# Appendix: Step speed and vertical removal rate on a vicinal face

## Convention and result

A vicinal crystal face consists of flat terraces separated by parallel steps of height $h$. The $z$ axis is the terrace normal, pointing out of the crystal. The $x$ axis lies in the terrace plane, perpendicular to the step edges, and points up the staircase. The miscut $\theta$, with $0<\theta<90^\circ$, is the angle between the terrace normal and the normal of the mean surface. The terrace width $w$ is measured along $x$. One step rises by $h$ over each width $w$, so

$$\tan\theta=\frac{h}{w},\qquad w=\frac{h}{\tan\theta}.$$

In pure step-flow removal, material leaves at the step edges alone. Each step edge cuts back its upper terrace and moves towards $+x$ with lateral speed $v$. The vertical removal rate $R$ is the rate at which the surface height falls along $z$, counted positive for removal. The result to be derived is

$$\boxed{R=v\tan\theta=\frac{h\,v}{w}}$$

The rate $R_n$ along the normal of the mean surface follows from $R$. Two parallel planes of inclination $\theta$ whose vertical separation is $R\,\Delta t$ have the perpendicular separation $R\,\Delta t\cos\theta$. Hence $R_n=R\cos\theta=v\sin\theta$.

## Model values

The numerical case is a model of a c-plane GaN face with a miscut of 0.4° and steps one Ga–N bilayer high. The step height is assumed to be 0.26 nm and the lateral step speed is assumed to be 2 nm/s. The polishing time is 3600 s. The derived values belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Terrace width | $h/\tan\theta$ | 37.2 nm |
| Time between two edges at a fixed point | $w/v$ | 18.6 s |
| Vertical removal rate | $v\tan\theta$ | 0.0140 nm/s |
| Mean depth removed in the polishing time | $v\,t\tan\theta$ | 50.3 nm |

## First derivation: counting edges at a fixed point

This route follows the height at one lateral position $x$ and takes a long-time average.

Let all terraces have the same width $w$ and all edges the same constant speed $v$. Edge number $n$, with $n$ any integer, is at

$$x_n(t)=nw+vt.$$

Let the terrace just above edge $n$ have the height $nh$. The surface is then

$$z(x,t)=h\left\lfloor\frac{x-vt}{w}\right\rfloor,$$

where $\lfloor a\rfloor$ is the greatest integer not above $a$.

Write the chosen position as $x=(m+u)w$, with $m$ an integer and $0\le u<1$. Its initial height is $mh$. The depth removed there by time $t$ is

$$D(t)=z(x,0)-z(x,t)=mh-h\left\lfloor m+u-\frac{vt}{w}\right\rfloor .$$

The integer $m$ can be taken out of the floor function and cancels. This leaves

$$D(t)=h\,N(t),\qquad N(t)=-\left\lfloor u-\frac{vt}{w}\right\rfloor .$$

The integer $N(t)$ is the number of edges that have passed the point, and each passage lowers the point by $h$.

For every real $a$, the floor function satisfies $a-1<\lfloor a\rfloor\le a$. With $a=u-vt/w$ this gives

$$\frac{vt}{w}-u\;\le\;N(t)\;<\;\frac{vt}{w}-u+1 .$$

Because $0\le u<1$, the count differs from $vt/w$ by less than one:

$$\left|N(t)-\frac{vt}{w}\right|<1 .$$

Multiplication by $h/t$ turns this into a bound on the time-averaged rate:

$$\left|\frac{D(t)}{t}-\frac{hv}{w}\right|<\frac{h}{t}.$$

The right-hand side tends to zero as $t\to\infty$. Therefore

$$R=\lim_{t\to\infty}\frac{D(t)}{t}=\frac{hv}{w}.$$

Substitution of $w=h/\tan\theta$ gives $R=v\tan\theta$.

The bound can be checked on the model face. A point with $u=$ 0.3 is passed by 194 edges in 3600 s. Its depth is 50.4 nm, while $Rt$ is 50.3 nm. The two differ by 0.174 nm, which is less than one step height.

## Second derivation: material balance over a window

This route follows the mean height of an extended piece of surface and takes a time derivative at one instant. The terraces may have unequal widths and the edges unequal speeds.

Let the staircase repeat after a lateral length $L$ that contains $N$ steps:

$$z(x+L,t)=z(x,t)+Nh .$$

The mean slope and the mean terrace width are then

$$\tan\theta=\frac{Nh}{L},\qquad w=\frac{L}{N}.$$

Inside the window $0<x<L$ the edges are at $x_1,\dots,x_N$ and have speeds $v_i=dx_i/dt\ge0$. Let $z_0$ be the height at the left end of the window. Each edge raises everything to its right by $h$, so

$$z(x,t)=z_0+h\sum_{i=1}^{N}H(x-x_i),$$

where the unit step function $H$ is 0 for negative and 1 for positive argument.

The integral of $H(x-x_i)$ over the window is the length to the right of the edge, $L-x_i$. The mean height is therefore

$$\bar z=\frac1L\int_0^L z\,dx=z_0+\frac hL\sum_{i=1}^{N}(L-x_i).$$

While no edge crosses a window end, $z_0$ is constant, because the terraces themselves lose no material. Differentiation gives

$$R=-\frac{d\bar z}{dt}=\frac hL\sum_{i=1}^{N}v_i=\frac{Nh}{L}\,\bar v,\qquad \bar v=\frac1N\sum_{i=1}^{N}v_i .$$

An edge that reaches the right end does not disturb this balance. Its term $L-x_i$ has fallen to zero when it leaves. At the same moment its periodic image enters at $x=0$ and adds $h$ to $\bar z$ through the sum, while $z_0$ drops by $h$. The two changes cancel, so $\bar z$ is continuous and the rate formula holds on both sides of the crossing.

With $Nh/L=\tan\theta$ the balance reads

$$R=\bar v\tan\theta=\frac{h\,\bar v}{w}.$$

If all edges have the same speed, $\bar v=v$ and the boxed result follows.

As an example, let a window on the model face contain four edges with the assumed speeds 1, 1.5, 2.5 and 3 nm/s. Their arithmetic mean is 2 nm/s. The balance gives a vertical rate of 0.0140 nm/s, equal to that of the uniform train in the table.

## What each route assumes

Both routes share these premises:

- The edges are straight and parallel, with sharp vertical risers.
- All steps have the same height $h$ and rise in the same direction.
- No step is created or lost, so the mean miscut stays constant.
- The terraces lose no material except at their edges.

**The counting route** assumes in addition that all terraces have equal width and that all edges share one constant speed. In return it describes a single point of the surface. It bounds the deviation of the local depth from $Rt$ by one step height at every time.

**The balance route** assumes in addition that the staircase repeats after the length $L$. It needs neither equal widths nor equal or constant speeds. Its speed is the arithmetic mean over the edges in one period, and its rate is the mean over the window at one instant.

Neither route uses a law for the step speed. The speed may depend on chemistry, pressure or terrace width, and the relation then holds with the value of $v$ that applies to the given face.

The premise of inert terraces can be relaxed within the balance. If every terrace also sinks at a uniform rate $R_0$, then $dz_0/dt=-R_0$ between crossings, and the same differentiation gives

$$R=R_0+\bar v\tan\theta .$$

A step speed computed as $R/\tan\theta$ then exceeds the true mean speed by $R_0/\tan\theta$. For an assumed terrace rate of 0.001 nm/s on the model face, this excess is 0.143 nm/s.

How does the error in the inferred step speed depend on the miscut? The plot shows $R/\tan\theta$ against $\theta$, with the true mean speed held at 2 nm/s and the terrace rate at 0.001 nm/s. The inferred speed rises steeply towards small miscuts and approaches the true speed at larger ones.

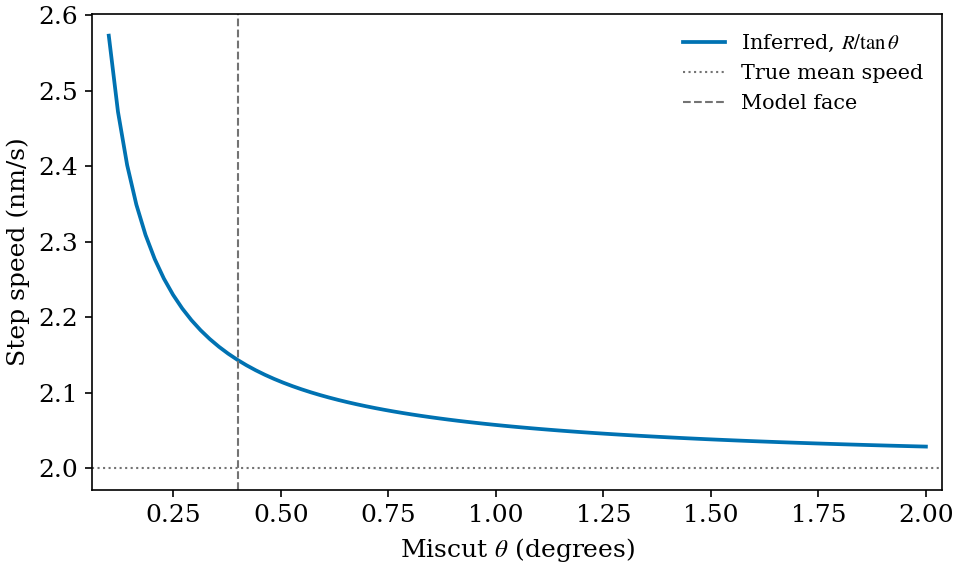

